\section*{The Dirac--Coulomb continuum at threshold}

\subsection*{1. Premises and radial equations}

Units are $\hbar=c=1$. The electron mass is $m$, the energy $E$ includes the rest energy, and threshold is $E=m$. Four premises are used.

\begin{enumerate}
\item[(P1)] One electron obeys the Dirac equation in the field of a fixed point nucleus of charge number $Z$: $H=\boldsymbol\alpha\cdot\mathbf p+\beta m-a/r$, with $a=Z\alpha$, $\alpha$ the fine-structure constant, and $0<a<1$.
\item[(P2)] Of the two powers of $r$ allowed at the origin, the larger is taken.
\item[(P3)] Bound states are normalised to unity and continuum states to $\delta(E-E')$. Radial functions are real, and the lower one is positive near the origin.
\item[(P4)] Radiative transitions are treated to first order in the electric-dipole coupling, in the length form, with the field uniform over the ion. This premise enters from Section 8 on.
\end{enumerate}

In the Dirac representation write
\begin{equation}
\psi=\frac1r\begin{pmatrix}P(r)\,\Omega_{\kappa\mu}\\ iQ(r)\,\Omega_{-\kappa\mu}\end{pmatrix},\qquad \kappa=\pm1,\pm2,\dots
\end{equation}
The total angular momentum is $j=|\kappa|-1/2$, with projection $\mu$. The upper component has $l=\kappa$ for $\kappa>0$ and $l=-\kappa-1$ for $\kappa<0$. The spinor harmonics obey $(1+\boldsymbol\sigma\cdot\mathbf L)\Omega_{\kappa\mu}=-\kappa\Omega_{\kappa\mu}$ and $\boldsymbol\sigma\cdot\hat{\mathbf r}\,\Omega_{\kappa\mu}=-\Omega_{-\kappa\mu}$. Hence, for any radial function $F$,
\begin{equation}
\boldsymbol\sigma\cdot\mathbf p\,\frac Fr\,\Omega_{\kappa\mu}=\frac ir\Big(F'+\frac\kappa rF\Big)\Omega_{-\kappa\mu}.
\end{equation}
Apply this to both rows of $H\psi=E\psi$. With $\theta=r\,d/dr$,
\begin{equation}\label{rad}
\begin{aligned}
(\theta+\kappa)P&=[(m+E)r+a]\,Q,\\
(\theta-\kappa)Q&=[(m-E)r-a]\,P.
\end{aligned}
\end{equation}
The scalar product of two states with the same $\kappa$ and $\mu$ is $\int_0^\infty(P_1P_2+Q_1Q_2)\,dr$.

\subsection*{2. The regular solution as a function of energy}

Insert $P=r^\gamma\sum_{k\ge0}c_kr^k$ and $Q=r^\gamma\sum_{k\ge0}d_kr^k$ in \eqref{rad}, with $c_{-1}=d_{-1}=0$:
\begin{equation}\label{rec}
\begin{aligned}
(\gamma+k+\kappa)c_k-a\,d_k&=(m+E)\,d_{k-1},\\
a\,c_k+(\gamma+k-\kappa)d_k&=(m-E)\,c_{k-1}.
\end{aligned}
\end{equation}
For $k=0$ the determinant $\gamma^2-\kappa^2+a^2$ must vanish, and (P2) selects the positive root. Fix the scale by $d_0=1$:
\begin{equation}\label{origin}
\gamma=\sqrt{\kappa^2-a^2},\qquad d_0=1,\qquad c_0=\frac{\kappa-\gamma}{a}.
\end{equation}
Call this solution $(\hat P,\hat Q)$, and put $b=2\gamma+1$. It has two properties that carry the limits below.

\emph{Analyticity.} The starting values \eqref{origin} do not contain $E$. For $k\ge1$ the determinant of \eqref{rec} is $k(k+2\gamma)\ne0$, so $c_k$ and $d_k$ are uniquely fixed real polynomials in $E$. The inverse matrix is of order $1/k$. On any bounded set of complex $E$ there is therefore a constant $C$ with $|c_k|+|d_k|\le(C/k)(|c_{k-1}|+|d_{k-1}|)$. The series converge uniformly for bounded $r$ and $E$, and $\hat P$, $\hat Q$ are entire functions of $E$.

\emph{Growth.} Take the complex disc $|E-m|\le\xi^2m$ with $0<\xi\le1$, on which $|E+m|\le3m$. For $W=\xi|\hat P|+|\hat Q|$, equations \eqref{rad} give $W'\le(3\xi m+\chi/r)W$, where $\chi=|\kappa|+a/\xi$. Integrate outward from $r=1/m$ (Gr\"onwall's inequality):
\begin{equation}\label{growth}
W(r)\le C_1\,(mr)^\chi\,e^{3\xi mr},\qquad r\ge1/m.
\end{equation}
For $r\le1/m$ the series gives $W\le C_2r^\gamma$. Both constants can be chosen independent of $E$ on the disc.

Every normalised state is a positive multiple $A\,(\hat P,\hat Q)$. The hatted functions pass analytically through $E=m$, so the threshold problem reduces to finding them at $E=m$ and following $A$ from both sides.

\subsection*{3. Solution at $E=m$}

At threshold the second of equations \eqref{rad} loses its term in $r$:
\begin{equation}\label{PfromQ}
P=\frac{(\kappa-\theta)Q}{a}.
\end{equation}
Insert this in the first, and use $\kappa^2-a^2=\gamma^2$:
\begin{equation}
(\theta^2-\gamma^2+2amr)\,Q=0.
\end{equation}
Put $x=\sqrt{8amr}$, so that $\theta=(x/2)\,d/dx$ and $2amr=x^2/4$. Then
\begin{equation}
x^2\frac{d^2Q}{dx^2}+x\frac{dQ}{dx}+(x^2-4\gamma^2)\,Q=0,
\end{equation}
which is Bessel's equation of order $2\gamma$. Its second solution behaves as $x^{-2\gamma}\propto r^{-\gamma}$ and is excluded by (P2). Near the origin $J_{2\gamma}(x)\simeq(2amr)^\gamma/\Gamma(b)$, so $d_0=1$ fixes the multiple. For $\hat P$ use \eqref{PfromQ} and the recurrence $xJ_{2\gamma}'=xJ_{2\gamma-1}-2\gamma J_{2\gamma}$:
\begin{equation}\label{hat0}
\begin{aligned}
\hat Q&=\frac{\Gamma(b)}{(2am)^\gamma}\,J_{2\gamma}(x),\\
\hat P&=\frac{\Gamma(b)}{a\,(2am)^\gamma}\Big[(\kappa+\gamma)J_{2\gamma}(x)-\frac x2J_{2\gamma-1}(x)\Big].
\end{aligned}
\end{equation}
At large $x$ the Bessel functions oscillate with amplitude $\sqrt{2/(\pi x)}$. The envelope of $\hat P$ thus grows as $r^{1/4}$, and the solution is not square integrable. The energy-normalised threshold solution is defined as the limit of the energy-normalised continuum solution for $E\to m^+$ at fixed $r$.

\subsection*{4. Solution for $E\ne m$}

Define
\begin{equation}
\lambda=\sqrt{m^2-E^2},\quad \rho=2\lambda r,\quad \nu=\frac{aE}{\lambda},\quad N=\frac{am}{\lambda},\quad s=\frac{m+E}{\lambda}.
\end{equation}
Below threshold $\lambda>0$. Above threshold take $\lambda=-ip$, with momentum $p=\sqrt{E^2-m^2}>0$. On both sides
\begin{equation}\label{ids}
N^2-\nu^2=a^2,\qquad N^2-\kappa^2=\nu^2-\gamma^2,\qquad as=N+\nu,\qquad \frac as=N-\nu.
\end{equation}
Substitute
\begin{equation}\label{ansatz}
\hat P=s\,r^\gamma e^{-\lambda r}(v-u),\qquad \hat Q=r^\gamma e^{-\lambda r}(u+v)
\end{equation}
in \eqref{rad}. Since $(m+E)/s=(m-E)s=\lambda$, the result is
\begin{equation}
\begin{aligned}
(\theta+\gamma+\kappa-\rho/2)(v-u)&=(\rho/2+N-\nu)(u+v),\\
(\theta+\gamma-\kappa-\rho/2)(u+v)&=(\rho/2-N-\nu)(v-u).
\end{aligned}
\end{equation}
The difference and the sum of these are
\begin{equation}\label{uv}
(\theta+\gamma-\nu)u=(\kappa-N)v,\qquad(\theta+\gamma+\nu-\rho)v=(\kappa+N)u.
\end{equation}
Eliminate $v$. The constant terms cancel by \eqref{ids}, leaving Kummer's equation
\begin{equation}
\rho\frac{d^2u}{d\rho^2}+(b-\rho)\frac{du}{d\rho}-(\gamma-\nu)u=0.
\end{equation}
Its power-series solution is $M(\gamma-\nu,b,\rho)$, where $M={}_1F_1$. Term by term, $(\theta+q)M(q,b,\rho)=qM(q+1,b,\rho)$, so the first of equations \eqref{uv} yields $v$. With $u+v=1$ at the origin,
\begin{equation}\label{kummer}
\begin{gathered}
u=\frac{X_0}{D}M(\gamma-\nu,b,\rho),\qquad v=\frac{X_1}{D}M(\gamma-\nu+1,b,\rho),\\
X_0=N-\kappa,\qquad X_1=\nu-\gamma,\qquad D=X_0+X_1.
\end{gathered}
\end{equation}
From here on take $E>\gamma m/|\kappa|$. Below threshold this means $\nu>\gamma$ and $N>|\kappa|$, so $D>0$. Above threshold $D$ has a nonzero imaginary part. By the uniqueness shown in Section 2, \eqref{ansatz} with \eqref{kummer} is the hatted solution.

Both normalisations need $D^2$. At the origin $\hat P/\hat Q=c_0$, which reads $(N+\nu)(X_1-X_0)=(\kappa-\gamma)D$. Multiply by $D=X_0+X_1$. By \eqref{ids}, $X_0(N+\kappa)=X_1(\nu+\gamma)$, and therefore $X_1^2-X_0^2=2X_0(\kappa\nu-\gamma N)/(\nu+\gamma)$. With $\nu/N=E/m$,
\begin{equation}\label{D2}
D^2=\frac{2N(N+\nu)(N-\kappa)}{\nu+\gamma}\,h(E),\qquad h(E)=\frac{\kappa E-\gamma m}{(\kappa-\gamma)m}.
\end{equation}
In the chosen range $h>0$ for both signs of $\kappa$, and $h(m)=1$.

\subsection*{5. Normalisation above threshold}

For two solutions of \eqref{rad} at energies $E_1$ and $E_2$, direct differentiation gives
\begin{equation}\label{wron}
\frac{d}{dr}(P_1Q_2-Q_1P_2)=(E_1-E_2)(P_1P_2+Q_1Q_2).
\end{equation}
The bracket on the left vanishes at the origin. The overlap over $0<r<L$ is thus its value at $L$ divided by $E_1-E_2$. Suppose that at large $r$
\begin{equation}\label{asym}
P\simeq\sqrt{\frac{E+m}{\pi p}}\,\sin\varphi,\qquad Q\simeq\sqrt{\frac{E-m}{\pi p}}\,\cos\varphi,\qquad\varphi=pr+O(\ln r).
\end{equation}
The bracket then consists of a term in $\sin(\varphi_1+\varphi_2)$ and a term in $\sin(\varphi_1-\varphi_2)$. The coefficient of the first vanishes at $E_1=E_2$, so it drops out as a distribution for $L\to\infty$ (Riemann--Lebesgue lemma). The coefficient of the second is $1/\pi$ at $E_1=E_2$, and $\sin(\varphi_1-\varphi_2)/[\pi(E_1-E_2)]\to\delta(E_1-E_2)$. Hence \eqref{asym} is the normalisation (P3).

Now put $\nu=i\eta$ with $\eta=aE/p$; also $N=iam/p$, $\rho=-2ipr$ and $s=i(E+m)/p$. For large imaginary $\rho$, with principal values of the powers,
\begin{equation}\label{Masym}
M(q,b,\rho)\simeq\Gamma(b)\Big[\frac{(-\rho)^{-q}}{\Gamma(b-q)}+\frac{e^\rho\rho^{\,q-b}}{\Gamma(q)}\Big].
\end{equation}
The terms of order $r^{-\gamma}$ are the first one in $u$ and the second one in $v$; the other two are of order $r^{-\gamma-1}$. So $u$ supplies the outgoing wave in \eqref{ansatz} and $v$ the incoming wave. The two are complex conjugates, because $\hat Q$ is real. Therefore
\begin{equation}
\hat Q\simeq2K\cos\varphi,\qquad\hat P\simeq2K\,\frac{E+m}{p}\sin\varphi,\qquad\varphi=pr+\eta\ln(2pr)+\text{const},
\end{equation}
and, since $|(2ipr)^{i\eta}|=e^{-\pi\eta/2}$,
\begin{equation}
K=\Big|\frac{N-\kappa}{D}\Big|\,\frac{\Gamma(b)\,e^{-\pi\eta/2}}{(2p)^\gamma\,|\Gamma(\gamma+1+i\eta)|}.
\end{equation}
Take the modulus of \eqref{D2}, using $|N-\kappa|^2=|\nu+\gamma|^2=\gamma^2+\eta^2$:
\begin{equation}
\Big|\frac{D}{N-\kappa}\Big|^2=\frac{2a^2m(E+m)\,h}{p^2(\gamma^2+\eta^2)}.
\end{equation}
The factor $\gamma^2+\eta^2$ cancels against the one in $|\Gamma(\gamma+1+i\eta)|^2=(\gamma^2+\eta^2)|\Gamma(\gamma+i\eta)|^2$. Comparison with \eqref{asym} requires $A^2=(E-m)/(4\pi pK^2)$, that is
\begin{equation}\label{Aplus}
A^2=A_0^2\,h\,G_+,\qquad G_+=\Big(\frac{am}{p}\Big)^{1-2\gamma}\frac{e^{\pi\eta}\,|\Gamma(\gamma+i\eta)|^2}{2\pi},
\end{equation}
with the energy-independent constant
\begin{equation}\label{A0}
A_0=\frac{\sqrt a\,(2am)^\gamma}{\Gamma(b)}.
\end{equation}

\subsection*{6. Normalisation below threshold}

For real $\rho\to+\infty$ the second term of \eqref{Masym} dominates unless $1/\Gamma(q)$ vanishes. It is larger in $v$ than in $u$ by a factor of order $\rho$, and makes $\hat Q$ grow as $e^{\lambda r}$ times a power. A bound state with $\nu>\gamma$ therefore requires $\nu-\gamma=n_r=1,2,\dots$, for which both series terminate. The levels are
\begin{equation}\label{levels}
E_{n_r}=\frac{m\,(n_r+\gamma)}{N},\qquad N^2=(n_r+\gamma)^2+a^2,\qquad\frac{dE}{dn_r}=\frac{ma^2}{N^3}.
\end{equation}
The derivative is taken at fixed $\kappa$. Its ratio to the spacing $E_{n_r+1}-E_{n_r}$ tends to one as $n_r\to\infty$, so $N^3/(ma^2)$ is the number of levels per unit energy near threshold. The principal quantum number is $n=n_r+|\kappa|$.

From \eqref{ansatz},
\begin{equation}
\hat P^2+\hat Q^2=r^{2\gamma}e^{-\rho}\big[(1+s^2)(u^2+v^2)+2(1-s^2)\,uv\big].
\end{equation}
Here $u$ and $v$ are multiples of the Laguerre polynomials $L^{(2\gamma)}_{n_r}$ and $L^{(2\gamma)}_{n_r-1}$, whose orthogonality relation reads
\begin{equation}
\int_0^\infty\rho^{2\gamma}e^{-\rho}M(-k,b,\rho)\,M(-k',b,\rho)\,d\rho=\frac{k!\,\Gamma(b)^2}{\Gamma(k+b)}\,\delta_{kk'}.
\end{equation}
The cross term integrates to zero. The two squares give
\begin{equation}
\frac1{A_{n_r}^2}=\frac{1+s^2}{(2\lambda)^bD^2}\,\frac{n_r!\,\Gamma(b)^2}{\Gamma(n_r+b)}\,\big[(N-\kappa)^2+n_r(n_r+2\gamma)\big].
\end{equation}
By \eqref{ids}, $n_r(n_r+2\gamma)=N^2-\kappa^2$, so the square bracket is $2N(N-\kappa)$. Also $1+s^2=2N/(N-\nu)$. Insert \eqref{D2}, and use $\Gamma(n_r+b)=(\nu+\gamma)\Gamma(\nu+\gamma)$:
\begin{equation}
\frac1{A_{n_r}^2}=\frac{2N\,\Gamma(b)^2}{a^2h\,(2\lambda)^b}\,\frac{\Gamma(\nu+1-\gamma)}{\Gamma(\nu+\gamma)}.
\end{equation}
With $\lambda=am/N$ this takes the form of \eqref{Aplus}:
\begin{equation}\label{Aminus}
\frac{N^3}{ma^2}\,A_{n_r}^2=A_0^2\,h\,G_-,\qquad G_-=N^{1-2\gamma}\,\frac{\Gamma(\nu+\gamma)}{\Gamma(\nu+1-\gamma)}.
\end{equation}
The factor on the left is the level density from \eqref{levels}.

\subsection*{7. The common limit}

Threshold is $\eta\to\infty$ from above and $\nu\to\infty$ from below. For $|\arg z|\le\pi/2$, Stirling's series is
\begin{equation}
\begin{aligned}
\ln\Gamma(z+\gamma)={}&(z+\gamma-\tfrac12)\ln z-z+\tfrac12\ln2\pi\\
&+\frac{B_2(\gamma)}{2z}-\frac{B_3(\gamma)}{6z^2}+\frac{B_4(\gamma)}{12z^3}+O(z^{-4}).
\end{aligned}
\end{equation}
The Bernoulli polynomials obey $B_k(1-\gamma)=(-1)^kB_k(\gamma)$, and $B_3(\gamma)=\gamma(\gamma-\frac12)(\gamma-1)$.

Above threshold set $z=i\eta$ and take twice the real part. Below threshold set $z=\nu$ and subtract the same series with $\gamma$ replaced by $1-\gamma$. The odd powers of $1/z$ drop out in both cases:
\begin{equation}
\begin{aligned}
\ln\frac{e^{\pi\eta}|\Gamma(\gamma+i\eta)|^2}{2\pi}&=(2\gamma-1)\ln\eta+\frac{B_3(\gamma)}{3\eta^2}+O(\eta^{-4}),\\
\ln\frac{\Gamma(\nu+\gamma)}{\Gamma(\nu+1-\gamma)}&=(2\gamma-1)\ln\nu-\frac{B_3(\gamma)}{3\nu^2}+O(\nu^{-4}).
\end{aligned}
\end{equation}
Both $\eta p/(am)$ and $\nu/N$ equal $E/m$. Both $1/\eta^2$ and $-1/\nu^2$ equal $(E^2-m^2)/(a^2E^2)$. One expansion therefore holds on the two sides, at fixed $a$ and $\kappa$:
\begin{equation}\label{G}
\ln G_\pm=(2\gamma-1)\ln\frac Em+\frac{B_3(\gamma)}{3a^2}\,\frac{E^2-m^2}{E^2}+O\big((E-m)^2\big).
\end{equation}
In particular $hG_\pm\to1$, and the continuum constant $A$ tends to $A_0$. Multiply \eqref{hat0} by \eqref{A0}. The energy-normalised threshold solution is
\begin{equation}\label{main}
\boxed{\begin{aligned}
P_0(r)&=\frac1{\sqrt a}\Big[(\kappa+\gamma)J_{2\gamma}(x)-\frac x2J_{2\gamma-1}(x)\Big],\\
Q_0(r)&=\sqrt a\,J_{2\gamma}(x),\qquad x=\sqrt{8amr}.
\end{aligned}}
\end{equation}
By \eqref{Aminus} and the analyticity of the hatted functions, the unit-normalised bound functions have the same limit once they are scaled with the root of the level density:
\begin{equation}\label{limit}
\lim_{n_r\to\infty}\sqrt{\frac{N^3}{ma^2}}\,\big(P_{n_r},Q_{n_r}\big)=\big(P_0,Q_0\big).
\end{equation}
The convergence is uniform on bounded intervals of $r$. The error is of order $m-E_{n_r}$, that is of order $N^{-2}$. Equations \eqref{main} and \eqref{limit} hold under (P1)--(P3) for every $\kappa$.

\subsection*{8. Continuity of the oscillator-strength density}

Let $i$ be a fixed bound level with energy $E_i$, angular momenta $j_i$ and $l_i$, and radial functions that fall as $e^{-\lambda_ir}$ times a power. Put $\omega=E-E_i$. Under (P4) define the oscillator strength to a level of the channel $\kappa$ by
\begin{equation}
f=\frac{2m\omega}{3}\,\frac1{2j_i+1}\sum_{\mu_i,\mu}\big|\langle\kappa\mu|\mathbf r|i\,\mu_i\rangle\big|^2.
\end{equation}
With an energy-normalised final state the same expression is $df/dE$.

The matrix $\boldsymbol\sigma\cdot\hat{\mathbf r}$ commutes with $\mathbf r$ and squares to one. The upper and lower components therefore share one angular factor. By the Wigner--Eckart theorem,
\begin{equation}
f=\frac{2m\omega}{3}\,w_\kappa\,A^2\,T(E)^2,\qquad w_\kappa=(2j+1)\begin{pmatrix}j_i&1&j\\ \frac12&0&-\frac12\end{pmatrix}^2
\end{equation}
for odd $l_i+l$, and $w_\kappa=0$ for even $l_i+l$. The radial integral is
\begin{equation}
T(E)=\int_0^\infty r\,(P_i\hat P+Q_i\hat Q)\,dr.
\end{equation}
Choose $\xi$ in \eqref{growth} so that $3\xi m<\lambda_i$. The integrand is then bounded, on the whole disc $|E-m|\le\xi^2m$, by one integrable function of $r$. It is analytic in $E$, so $T(E)$ is analytic inside the disc.

Define the density $\Phi_\kappa$ as $df/dE$ above threshold and as $f\,dn_r/dE=N^3f/(ma^2)$ at the levels below. By \eqref{Aplus} and \eqref{Aminus},
\begin{equation}\label{Phi}
\Phi_\kappa(E)=\frac{2m\omega}{3}\,w_\kappa\,A_0^2\,T(E)^2\,h(E)\,G_\pm(E).
\end{equation}
Every factor except $G_\pm$ is analytic at $E=m$, and \eqref{G} gives $G_+$ and $G_-$ the same value and slope there. Hence, with the ionisation energy $\omega_0=m-E_i$,
\begin{equation}\label{cont}
\begin{aligned}
\lim_{n_r\to\infty}\frac{N^3f}{ma^2}&=\lim_{E\to m^+}\frac{df}{dE}=\Phi_\kappa(m),\\
\Phi_\kappa(m)&=\frac{2m\omega_0}{3}\,w_\kappa\Big[\int_0^\infty r\,(P_iP_0+Q_iQ_0)\,dr\Big]^2.
\end{aligned}
\end{equation}
The density is continuous at threshold in each channel, and its slope is the same on the two sides.

\subsection*{9. Recombination at zero energy}

The golden rule with the coupling (P4) gives the photoionisation cross section
\begin{equation}
\sigma_{\rm ion}=\frac{2\pi^2\alpha}{m}\sum_\kappa\Phi_\kappa(E).
\end{equation}
Radiative recombination of the bare nucleus into the level $i$ is the inverse process. Detailed balance equates the two cross sections, each weighted with the squared momentum and the number of internal states of its entrance channel. With two electron spin states and two photon polarisations,
\begin{equation}
2p^2\,\sigma_{\rm rec}=2\,(2j_i+1)\,\omega^2\,\sigma_{\rm ion}.
\end{equation}
The kinetic energy $\varepsilon=E-m$ obeys $p^2=\varepsilon(2m+\varepsilon)$. Therefore
\begin{equation}\label{rr}
\lim_{\varepsilon\to0}\varepsilon\,\sigma_{\rm rec}=(2j_i+1)\,\pi^2\alpha\,\Big(\frac{\omega_0}{m}\Big)^2\sum_\kappa\Phi_\kappa(m).
\end{equation}
The cross section diverges as $1/\varepsilon$. By \eqref{cont}, its coefficient is fixed by the oscillator strengths of the Rydberg series.

Take for $i$ the level $1s_{1/2}$, with $\kappa_i=-1$ and $\gamma_1=\sqrt{1-a^2}$, and put $y=amr$. Substitution in \eqref{rad} verifies the solution with $E_i=\gamma_1m$,
\begin{equation}
P_i=\sqrt{am}\,\Lambda\,y^{\gamma_1}e^{-y},\qquad Q_i=-\frac{1-\gamma_1}{a}\,P_i,\qquad\Lambda^2=\frac{(1+\gamma_1)\,4^{\gamma_1}}{\Gamma(2\gamma_1+1)},
\end{equation}
where $\Lambda$ follows from the unit norm. The dipole channels are $p_{1/2}$, with $\kappa=1$ and $w_1=1/3$, and $p_{3/2}$, with $\kappa=-2$ and $w_{-2}=2/3$. Write $A_0T=\Lambda\,a^{-2}m^{-3/2}S_\kappa$, which defines the pure number
\begin{equation}\label{Sdef}
S_\kappa(E)=\frac{A_0}{\sqrt a}\int_0^\infty y^{\gamma_1+1}e^{-y}\big[a\hat P-(1-\gamma_1)\hat Q\big]\,dy.
\end{equation}
Since $\omega_0=m(1-\gamma_1)=ma^2/(1+\gamma_1)$, equation \eqref{Phi} becomes
\begin{equation}\label{Phi1s}
\Phi_\kappa(E)=\frac{2\cdot4^{\gamma_1}}{3\,\Gamma(2\gamma_1+1)\,ma^2}\,\frac{\omega}{\omega_0}\,w_\kappa\,h\,G_\pm\,S_\kappa(E)^2.
\end{equation}

At threshold insert $a\hat P=(\kappa-y\,d/dy)\hat Q$ from \eqref{PfromQ} in \eqref{Sdef}, and integrate the derivative by parts. The boundary terms vanish, and
\begin{equation}
S_\kappa(m)=\int_0^\infty y^{\gamma_1+1}e^{-y}\,(\kappa+2\gamma_1+1-y)\,J_{2\gamma}\big(\sqrt{8y}\big)\,dy.
\end{equation}
Integrate the series $J_{2\gamma}(\sqrt{8y})=\sum_k(-1)^k(2y)^{\gamma+k}/[k!\,\Gamma(b+k)]$ term by term. With $\tau=\gamma_1+\gamma+2$,
\begin{equation}\label{S0}
S_\kappa(m)=(\kappa+2\gamma_1+1)\,I_0-I_1,\qquad I_k=\frac{2^\gamma\,\Gamma(\tau+k)}{\Gamma(b)}\,M(\tau+k,b,-2).
\end{equation}

Away from threshold insert \eqref{ansatz} and \eqref{kummer} in \eqref{Sdef}, with $\rho=2y/N$. For $|N|>2$ the Kummer series may be integrated term by term, which gives
\begin{equation}\label{SE}
\begin{aligned}
S_\kappa(E)&=\frac{2^\gamma\,\Gamma(\tau)}{\Gamma(b)\,D\,(1+1/N)^\tau}\big[X_1(N+\nu-1+\gamma_1)F_1-X_0(N+\nu+1-\gamma_1)F_0\big],\\
F_k&={}_2F_1\Big(\gamma-\nu+k,\,\tau;\,b;\,\frac2{N+1}\Big).
\end{aligned}
\end{equation}

For $a\to0$ one has $\gamma_1\to1$ and $\gamma\to|\kappa|$. Kummer's transformation $M(q,b,-2)=e^{-2}M(b-q,b,2)$ then turns the functions in \eqref{S0} into polynomials. It gives $(I_0,I_1)=(2,0)\,e^{-2}$ for $\kappa=1$ and $(4,12)\,e^{-2}$ for $\kappa=-2$. So $S_1=-S_{-2}=8e^{-2}$, and to leading order in $a$
\begin{equation}\label{nr}
\sum_\kappa\Phi_\kappa(m)=\frac{256}{3e^4\,ma^2},\qquad\lim_{\varepsilon\to0}\varepsilon\,\sigma_{\rm rec}=\frac{128\,\pi^2\alpha\,a^2}{3e^4\,m},
\end{equation}
where $e$ is the base of natural logarithms.

\subsection*{10. Illustration: capture into the K shell of bare Sn$^{50+}$}

Take $Z=50$ under premises (P1)--(P4), that is, a fixed point nucleus and dipole coupling. Then $a=0.3649$. The exponents are $\gamma=\gamma_1=0.9311$ for $|\kappa|=1$ and $\gamma=1.966$ for $\kappa=-2$. The photon emitted at zero electron energy has $\omega_0=35.23$ keV.

Equation \eqref{S0} gives $S_1(m)=0.9610$ and $S_{-2}(m)=-1.050$. The table lists the density \eqref{Phi1s}. Its threshold row uses these two Bessel-function integrals. The other rows use \eqref{SE}, with $G_-$ for the Rydberg levels and $G_+$ for the continuum; all of them have $|N|>2$.

\begin{center}
\begin{tabular}{lcccc}
\hline
 & \multicolumn{2}{c}{$p_{1/2}$} & \multicolumn{2}{c}{$p_{3/2}$}\\
 & $E-m$ (keV) & $\Phi_1$ (MeV$^{-1}$) & $E-m$ (keV) & $\Phi_{-2}$ (MeV$^{-1}$)\\
\hline
$n=3$ & $-3.914$ & $8.792$ & $-3.822$ & $20.073$\\
$n=5$ & $-1.393$ & $6.997$ & $-1.373$ & $16.463$\\
$n=10$ & $-0.345$ & $6.389$ & $-0.342$ & $15.199$\\
$n=20$ & $-0.086$ & $6.249$ & $-0.085$ & $14.904$\\
threshold & $0$ & $6.204$ & $0$ & $14.808$\\
continuum & $0.100$ & $6.152$ & $0.100$ & $14.696$\\
continuum & $0.400$ & $5.998$ & $0.400$ & $14.367$\\
continuum & $1.500$ & $5.473$ & $1.500$ & $13.242$\\
\hline
\end{tabular}
\end{center}

Value and slope are continuous, so linear interpolation across threshold reproduces $\Phi_\kappa(m)$ up to terms of second order in the energy offsets. Interpolating between $n=20$ and the first continuum row gives $6.204$ MeV$^{-1}$ for $p_{1/2}$ and $14.808$ MeV$^{-1}$ for $p_{3/2}$.

The plot below shows the density $\Phi_\kappa$ of the two dipole channels against $E-m$ for $Z=50$. Below threshold the curves treat $n_r$ as a continuous variable, and the points mark the Rydberg levels of the table. Both curves fall through threshold with neither a step nor a kink, at the values 6.204 MeV$^{-1}$ for $p_{1/2}$ and 14.808 MeV$^{-1}$ for $p_{3/2}$ given by the Bessel-function integrals.

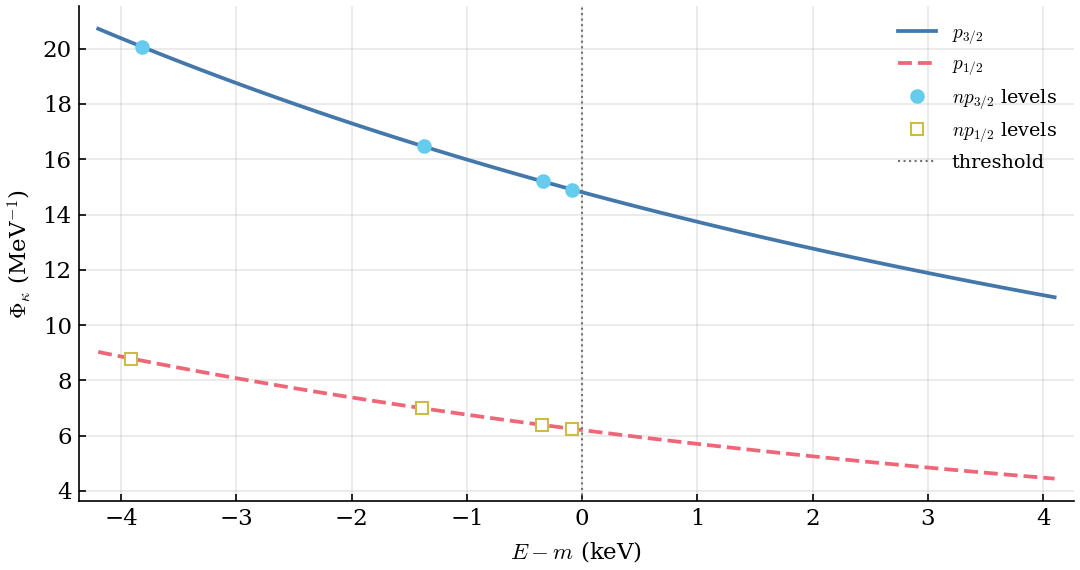

The two threshold densities add to $21.01$ MeV$^{-1}$. Restoring the factor $(\hbar c)^2$, the threshold photoionisation cross section of the hydrogen-like ion is $\sigma_{\rm ion}=2.31 \times 10^{-21}$ cm$^2$. Equation \eqref{rr} with $2j_i+1=2$ gives for recombination into the K shell
\begin{equation}
\lim_{\varepsilon\to0}\varepsilon\,\sigma_{\rm rec}=5.60 \times 10^{-18}\ \text{eV}\,\text{cm}^2.
\end{equation}
This is $0.981$ times the leading-order value \eqref{nr}, which is $5.71 \times 10^{-18}$ eV\,cm$^2$.